# Small-signal gain of the in-pixel source follower

## Statement

An n-channel follower has its gate on the floating diffusion, its source on the output line, and its drain and body at fixed potentials. A current sink of small-signal conductance $g_L$ loads the output. At low frequency, with no gate current and no capacitive current, the gain is

$$A=\frac{v_{out}}{v_{in}}=\frac{g_m}{g_m+g_{mb}+g_{ds}+g_L}<\frac1n,\qquad n=1+\frac{g_{mb}}{g_m}.$$

All conductances are positive. In weak inversion, with drain current $I$, thermal voltage $U_T=k_BT/q$ and output conductance $g_{ds}=I/V_E$, this becomes

$$A=\frac{1}{n(1+\xi+\lambda)},\qquad \xi=\frac{U_T}{V_E},\qquad \lambda=\frac{g_LU_T}{I}.$$

Here $\xi$ and $\lambda$ are the output and load conductances, each divided by $g_m+g_{mb}=I/U_T$.

If the floating diffusion has a total capacitance $C$ that does not depend on $A$, one electron moves the output by $qA/C$ in magnitude. A relative change in $A$ is then the same relative change in conversion gain.

## Question

A model follower runs in weak inversion at 50 nA and 300 K. Its assumed parameters are $n=$ 1.3, $V_E=$ 20 V and $g_L=$ 20 nS. How does the gain respond to each of these changes, made one at a time?

1. The current is doubled to 100 nA, with $g_L$ fixed.
2. The current is doubled, with a sink whose $g_L$ is proportional to $I$.
3. The temperature is raised to 350 K.
4. The load conductance is raised to an assumed 100 nS.
5. The slope factor is lowered to an assumed 1.2.
6. The body is isolated and tied to the source.

The sink is reset in each case so that the operating current has its stated value. Parameters not named in a change keep their values, and the weak-inversion law is a premise throughout.

## Prediction by reasoning

At the starting point $\xi=$ 0.129 % and $\lambda=$ 1.03 %. 

**1. More current, fixed load: up.** The transistor's conductances grow with $I$ while the load's does not, so $\lambda$ halves. Even an unlimited current within the model would only remove $\lambda$ altogether, a relative rise of $\lambda/(1+\xi)$. Doubling the current gives less than half of that, so the rise is below 0.516 %.

**2. More current, proportional load: no change.** All four conductances double, and their ratio stays the same. 

**3. Higher temperature: down.** At fixed current $g_m$ falls by 14.3 %, but $g_{mb}$ falls in the same proportion. The gain changes because $g_{ds}$ and $g_L$ do not fall with them. The relative loss is less than $(T'/T-1)(\xi+\lambda)=$ 0.194 %, where a prime marks the changed value.

**4. Larger load conductance: down.** The load takes a larger share of the total conductance. The relative loss is less than $(g_L'/g_L-1)\lambda=$ 4.14 %.

**5. Smaller slope factor: up.** At fixed current the sum $g_m+g_{mb}=I/U_T$ does not depend on $n$. A smaller $n$ moves part of this sum from $g_{mb}$ to $g_m$ and leaves the denominator of $A$ unchanged. The gain therefore grows by the factor $n/n'$.

**6. Body tied to source: up.** The body-source voltage no longer varies, and $g_{mb}$ leaves the denominator. The gain grows by a factor less than $n$ and stays below 1. The bound $1/n$ no longer applies, because it was stated for a body at fixed potential.

## Calculation

The starting conductances are $g_m=$ 1490 nS, $g_{mb}=$ 446 nS, $g_{ds}=$ 2.50 nS and $g_L=$ 20 nS. They give $A=$ 0.7604, below the bound $1/n=$ 0.7692.

For changes 1 to 5 the new gain follows from the weak-inversion formula with the changed parameter inserted. For change 6 it is

$$A_b=\frac{g_m}{g_m+g_{ds}+g_L}=\frac{1}{1+n(\xi+\lambda)}.$$

| Change | New gain | Relative change |
|---|---:|---:|
| 1. Current doubled, $g_L$ fixed | 0.7643 | +0.514 % |
| 2. Current doubled, $g_L\propto I$ | 0.7604 | 0 |
| 3. Temperature raised | 0.7589 | −0.191 % |
| 4. Load conductance raised | 0.7305 | −3.93 % |
| 5. Slope factor lowered | 0.8238 | +8.33 % |
| 6. Body tied to source | 0.9851 | +29.6 % |

The signs and limits agree with the reasoning. In this model, the two changes that act on the body effect, 5 and 6, alter the gain more than any of the others.

The plot below shows the gain against the operating current, with $T=$ 300 K, $n=$ 1.3 and $V_E=$ 20 V held fixed and each load conductance independent of $I$. With the body at fixed potential, both curves rise with current but stay below $1/n$, and the larger load conductance costs most gain at low current. With the body tied to the source, the gain lies above $1/n$ over the whole range shown.

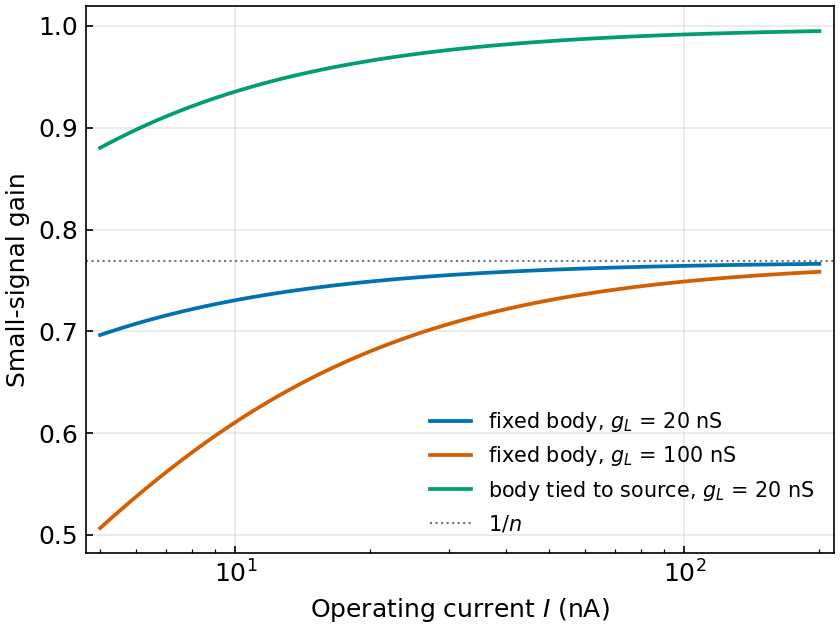

## Proof

**Gain from the node equation.** Let lower-case voltages be small deviations from the operating point. Drain and body are fixed, so the deviation of the current leaving the source is

$$i=g_m(v_{in}-v_{out})-g_{mb}v_{out}-g_{ds}v_{out}.$$

The sink takes the current $g_Lv_{out}$. Equating the two and collecting $v_{out}$ gives

$$g_mv_{in}=(g_m+g_{mb}+g_{ds}+g_L)v_{out},$$

which is the stated gain. Dividing its numerator and denominator by $g_m$ gives

$$A=\frac{1}{n+(g_{ds}+g_L)/g_m}.$$

The second term in the denominator is positive, hence $A<1/n$.

**Weak-inversion conductances.** The model current in saturation is

$$I=I_0\exp\left[\frac{(V_G-V_B)/n-(V_S-V_B)}{U_T}+\frac{V_D-V_S}{V_E}\right],$$

with $I_0$, $n$ and $V_E$ independent of the terminal voltages. Its derivatives are

$$g_m=\frac{\partial I}{\partial V_G}=\frac{I}{nU_T},\qquad g_{mb}=\frac{\partial I}{\partial V_B}=\frac{(n-1)I}{nU_T},\qquad g_{ds}=\frac{\partial I}{\partial V_D}=\frac{I}{V_E}.$$

The first two give $g_{mb}/g_m=n-1$, as the definition of $n$ requires, and $g_m+g_{mb}=I/U_T$. Substitution yields

$$A=\frac{I/(nU_T)}{I/U_T+I/V_E+g_L}=\frac{1}{n(1+\xi+\lambda)}.$$

**Size of the responses.** With $n$ unchanged, the ratio of new to old gain is

$$\frac{A'}{A}=\frac{1+\xi+\lambda}{1+\xi'+\lambda'}.$$

- Doubling $I$ at fixed $g_L$ gives $\lambda'=\lambda/2$ and $\xi'=\xi$. The relative rise is $(\lambda/2)/(1+\xi+\lambda/2)$, which is less than half of $\lambda/(1+\xi)$.
- If $g_L\propto I$, then $\lambda'=\lambda$ and $A'=A$.
- A temperature rise multiplies both $\xi$ and $\lambda$ by $T'/T$. The relative loss is $(T'/T-1)(\xi+\lambda)/(1+\xi'+\lambda')$. Its denominator exceeds 1, which gives the limit used above.
- A larger $g_L$ gives the relative loss $(g_L'/g_L-1)\lambda/(1+\xi+\lambda')$, and the same argument gives its limit.

A change in $n$ alone leaves $\xi$ and $\lambda$ untouched, so $A'/A=n/n'$.

**Body tied to source.** With $V_B=V_S$ the current depends on $V_G-V_S$ and $V_D-V_S$ alone. The node equation becomes

$$g_m(v_{in}-v_{out})-g_{ds}v_{out}=g_Lv_{out},$$

which gives $A_b<1$. At the same current $g_m$ is still $I/(nU_T)$, so

$$\frac{A_b}{A}=n\,\frac{1+\xi+\lambda}{1+n(\xi+\lambda)}<n,$$

because $n>1$. The tied-body gain exceeds $1/n$ when $n(\xi+\lambda)<n-1$. Here the left side is 0.0151 and the right side is 0.300, so the condition is met.